\section*{Breakdown width of a uniform-field p-i-n layer}

\textbf{Statement.} Let a layer $0<x<W$ have constant ionisation coefficients $\alpha>0$ for electrons and $\beta=k\alpha>0$ for holes. For electrons injected at $x=0$ and no holes injected at $x=W$, the multiplication factor is
\begin{equation}
M_n=\frac{1-k}{e^{-(1-k)\alpha W}-k},\qquad k\neq1,
\label{eq:M}
\end{equation}
and it diverges as $W$ rises to the breakdown width
\begin{equation}
W_b=\frac{1}{\alpha}\,\frac{\ln(1/k)}{1-k},\qquad \alpha W_b\to1\ \text{ as }\ k\to1 .
\label{eq:W}
\end{equation}

\textbf{Premises.} A fully depleted 4H-SiC drift layer is modelled in one dimension and in steady state. Dopant and carrier charge are set to zero in Poisson's equation, so the field is uniform. The coefficients depend on the local field alone and are therefore constant. Impact ionisation is the sole generation process, and recombination is omitted. Electrons drift towards $+x$ and holes towards $-x$; $J_n$ and $J_p$ are the magnitudes of their current densities.

\textbf{Two-component model.} Each ionisation event adds one electron and one hole, so
\begin{equation}
\frac{d}{dx}\begin{pmatrix}J_n\\J_p\end{pmatrix}
=A\begin{pmatrix}J_n\\J_p\end{pmatrix},\qquad
A=\begin{pmatrix}\alpha&\beta\\-\alpha&-\beta\end{pmatrix}.
\label{eq:ode}
\end{equation}
The sum $J=J_n+J_p$ is constant, and $M_n=J/J_n(0)$. Since $A^2=(\alpha-\beta)A$, the exponential series gives
\begin{equation}
e^{AW}=I+GA,\qquad G=\int_0^W e^{(\alpha-\beta)x}\,dx .
\label{eq:T}
\end{equation}
The condition $J_p(W)=0$ reads $-\alpha G\,J_n(0)+(1-\beta G)J_p(0)=0$. Hence
\begin{equation}
M_n=1+\frac{\alpha G}{1-\beta G}=\frac{e^{(\alpha-\beta)W}}{1-\beta G}.
\label{eq:MG}
\end{equation}
For $k\neq1$, inserting $G=(e^{(\alpha-\beta)W}-1)/(\alpha-\beta)$ gives \eqref{eq:M}.

The reciprocal $1/M_n$ equals 1 at $W=0$ and has the derivative $-\alpha e^{-(1-k)\alpha W}<0$. Its single zero, $e^{-(1-k)\alpha W}=k$, is \eqref{eq:W}. With $k=1+\epsilon$, $\ln(1/k)/(1-k)=\ln(1+\epsilon)/\epsilon\to1$. At $k=1$ itself, $G=W$ and $M_n=1/(1-\alpha W)$, which diverges at $\alpha W=1$.

\textbf{Comparison with the general statement.} Let $\alpha(x)$ and $\beta(x)$ now be continuous functions, with the other transport premises unchanged. Substituting $J_n=J-J_p$ gives $dJ_p/dx=(\alpha-\beta)J_p-\alpha J$. An integrating factor and $J_p(W)=0$ then yield
\begin{equation}
1-\frac1{M_n}=\frac{J_p(0)}{J}
=\int_0^W\alpha(x)\exp\!\left[-\int_0^x(\alpha-\beta)\,dx'\right]dx .
\label{eq:int}
\end{equation}
Breakdown is the condition that this integral equals 1. For constant coefficients with $k\neq1$ it is $(1-e^{-(1-k)\alpha W})/(1-k)$, which reproduces \eqref{eq:M}.

\textbf{Numbers.} Take the assumed values $\alpha=$ 1000 cm$^{-1}$ and $k=$ 4, and a layer of width 4000 nm. The results belong to this model.

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
$\alpha G$ & 0.233\\
$1-\beta G$ & 0.0683\\
$M_n$ from \eqref{eq:MG} & 4.41\\
$M_n$ from the integral \eqref{eq:int} & 4.41\\
$\alpha W_b$ & 0.462\\
$W_b$ & 4620 nm
\end{tabular}
\end{center}

The two values of $M_n$ agree, and the layer is narrower than $W_b$. At $W=W_b$ the matrix element $1-\beta G$ vanishes and the integral \eqref{eq:int} equals 1: the two-component model and the general statement give the same breakdown width.

The ionisation ratio $k=\beta/\alpha$ is varied in the plot of $W_b$ from \eqref{eq:W}, with $\alpha=$ 1000 cm$^{-1}$ held fixed. The breakdown width falls as $k$ rises and passes smoothly through $1/\alpha$ at $k=1$. At $k=$ 4 it is still above the layer width of 4000 nm, but at larger $k$ it drops below this width.

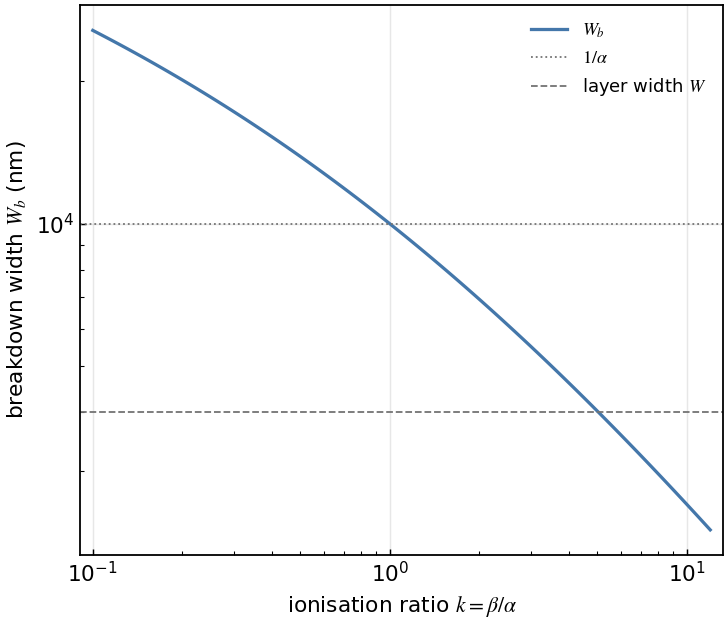

